Student: My probability of a negative estimate of the batch variance in low-pressure nitride deposition is marked wrong, and I can't find the line that fails.

Lecturer: Then we treat it as a wrong attempt from the start. State the model first.

Student: There are a = 8 furnace runs, with one thickness reading on each of n = 4 wafers per run. Reading j in run i is

yᵢⱼ = μ + Aᵢ + Eᵢⱼ,

where μ is the fixed mean thickness. The run effects Aᵢ and the residuals Eᵢⱼ are mutually independent normal variables with mean zero and variances σA² and σE² > 0. I write θ = σA²/σE². I assume a model furnace with σA = 0.6 nm and σE = 1 nm, so θ = 0.36, and every probability below belongs to this model.

With run means ȳᵢ and grand mean ȳ, the mean squares between and within runs are

MSA = n Σᵢ (ȳᵢ − ȳ)²/ν₁, with ν₁ = a − 1 = 7,

MSE = Σᵢ Σⱼ (yᵢⱼ − ȳᵢ)²/ν₂, with ν₂ = a(n − 1) = 24.

The analysis-of-variance estimate of the batch component, not cut off at zero, is

sA² = (MSA − MSE)/n.

By F I mean the central F variable (U/ν₁)/(V/ν₂), where U and V are independent chi-square variables with ν₁ and ν₂ degrees of freedom.

Lecturer: Now the wrong attempt, line by line.

Student: It has three lines.

(W1) The event sA² < 0 is the event MSA/MSE < 1.

(W2) MSA/MSE is a ratio of independent mean squares, so it is distributed as F.

(W3) Therefore the probability of a negative estimate is P₀ = P(F < 1) = 0.545.

Lecturer: That is the wrong answer, and it has a visible symptom. Where did you use θ?

Student: Nowhere. But why should it enter? The scale cancels in a ratio.

Lecturer: A factor common to all the readings cancels, but σA scales the run effects and leaves the residuals alone. Write Aᵢ = σA Zᵢ with standard normal Zᵢ, hold the Zᵢ and the residuals fixed, and let σA grow. MSE does not change, because Aᵢ drops out of yᵢⱼ − ȳᵢ. With probability one the Zᵢ are not all equal, so MSA grows without bound. The probability that MSA falls below MSE must therefore tend to zero. Your answer stays above one half however widely the runs differ.

Student: Yet the F test for a run effect uses this very ratio with this very distribution.

Lecturer: It does so under its null hypothesis, θ = 0. Your model has θ > 0. The faulty line is (W2): independence is not enough, because each mean square has to be divided by its own expectation before the ratio becomes F.

Student: Then show me that the two expectations differ.

Lecturer: The run mean is μ + Aᵢ plus the average of n residuals. The a run means are thus independent normal variables with common mean μ and variance σA² + σE²/n. For an independent normal sample, the sum of squared deviations from the sample mean, divided by the variance, is chi-square with one degree of freedom fewer than the sample size. Applied to the run means, this gives

U = Σᵢ (ȳᵢ − ȳ)²/(σA² + σE²/n) = ν₁ MSA/(σE² + nσA²),

with ν₁ degrees of freedom. Applied within each run and added over the runs, it gives

V = ν₂ MSE/σE²,

with ν₂ degrees of freedom. A reading and its run mean have covariance σA² + σE²/n, equal to the variance of that mean, so ȳᵢ is uncorrelated with yᵢⱼ − ȳᵢ. Different runs are independent and all these variables are jointly normal, so U and V are independent.

Put g = 1 + nθ. Then

MSA = g σE² U/ν₁ and MSE = σE² V/ν₂.

A chi-square variable has mean equal to its degrees of freedom, so the expectations are gσE² and σE². The mended line (W2) reads

MSA/MSE = gF.

Your line (W1) stands, and it now gives

P(sA² < 0) = P(F < 1/(1 + nθ)).   (1)

Student: I object to the central F there. With a run effect present, shouldn't it be noncentral?

Lecturer: A noncentral F would describe run effects held at fixed, unequal values. Here the probability is taken over new runs as well as new wafers. Every run mean has the same expectation μ, and the run effects enlarge its variance. The central F stays, and the threshold moves from 1 to 1/g.

Student: How do I evaluate (1) without a table?

Lecturer: The fraction U/(U + V) has the beta distribution with parameters p = ν₁/2 and m = ν₂/2. The inequality gU/ν₁ < V/ν₂ is the same as U/(U + V) < x, where

x = ν₁/(ν₁ + gν₂).

For integer m, as here, repeated integration by parts of the beta density gives

P(sA² < 0) = xᵖ Σₖ [Γ(p + k)/(Γ(p) k!)] (1 − x)ᵏ,   (2)

with k running from 0 to m − 1 and Γ the gamma function. As θ grows, x tends to zero and so does (2), which removes the symptom. At θ = 0 it returns your P₀.

Student: But my θ is well below one. Does the factor matter that much?

Lecturer: The threshold contains nθ, which is 1.44 here. So g = 2.44, the threshold is 0.410 and x = 0.107. Equation (2) gives

P(sA² < 0) = 0.113,

against your 0.545. You overstated the probability by 43.1 percentage points, a factor of 4.81. The excess is P(1/g ≤ F < 1), which is positive for every θ > 0, so the slip overstates the risk whenever a batch component is present.

Student: Can you rule out my number at this θ without evaluating the F distribution?

Lecturer: Two moments suffice. The expectations above give E(sA²) = σA² = 0.36 nm². A chi-square variable has variance twice its degrees of freedom, so independence gives

W = Var(sA²) = (2σE⁴/n²)(g²/ν₁ + 1/ν₂) = 0.112 nm⁴.

A negative estimate lies more than σA² below its mean. Cantelli's one-sided inequality, valid for any variable of finite variance, then gives

P(sA² < 0) ≤ W/(W + σA⁴) = 0.463.

Your 0.545 breaks this bound, and 0.113 obeys it.

Student: Then when is a negative estimate still a real risk?

Lecturer: At fixed a and n, (1) falls steadily as θ rises. Keep the design and σE, and assume these values of σA in turn:

σA = 0.3 nm: nθ = 0.360, probability 0.356

σA = 0.6 nm: nθ = 1.44, probability 0.113

σA = 1 nm: nθ = 4, probability 0.0176

σA = 2 nm: nθ = 16, probability 3.89 × 10⁻⁴

Your line (W3) would give 0.545 in every row. The number of runs matters too. At the original θ and n, the probability is 0.251 with 4 runs and 0.0308 with 16 runs. In these comparisons the risk is larger with fewer runs and with smaller nθ.

Compare your constant 0.545 from (W3) with the probability (1), plotted against σA for 4, 8 and 16 runs at fixed n = 4 and σE = 1 nm. The curve for your 8 runs meets your value only at σA = 0 and has dropped to 0.113 at the model furnace's σA = 0.6 nm. All three curves fall toward zero as σA grows, and they fall sooner with more runs.

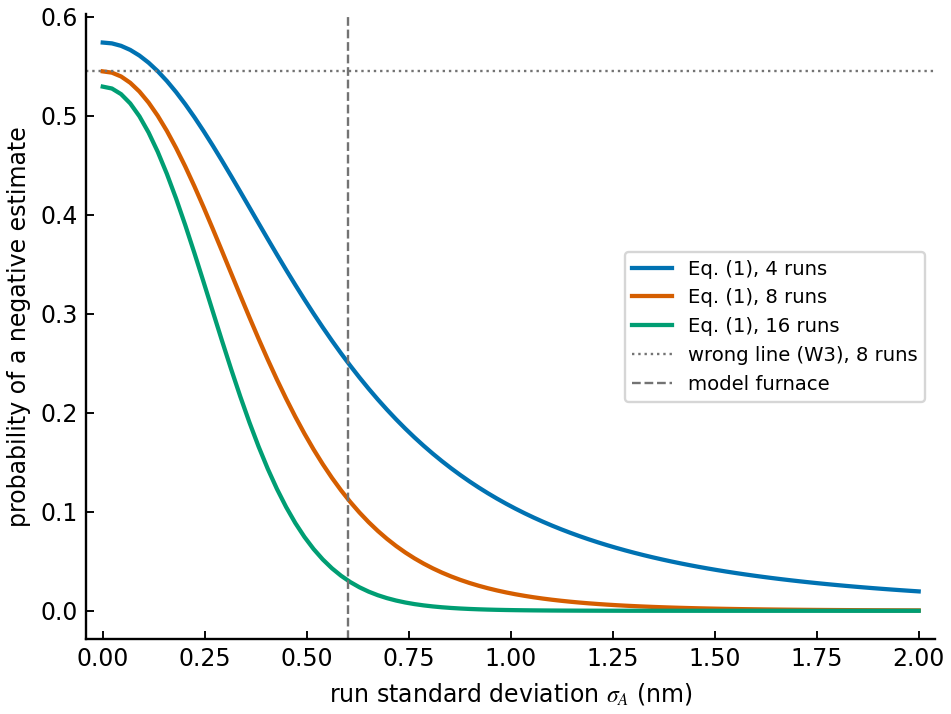

Student: So a negative estimate from my eight runs would not prove that the batch component is zero.

Lecturer: It would not. With equal numbers of wafers per run and independent normal run effects and residuals of constant variances, (1) gives a positive probability at every finite θ. In your model the runs contribute θ/(1 + θ) = 26.5 percent of the variance of a reading, and 11.3 percent of eight-run studies still return a negative estimate.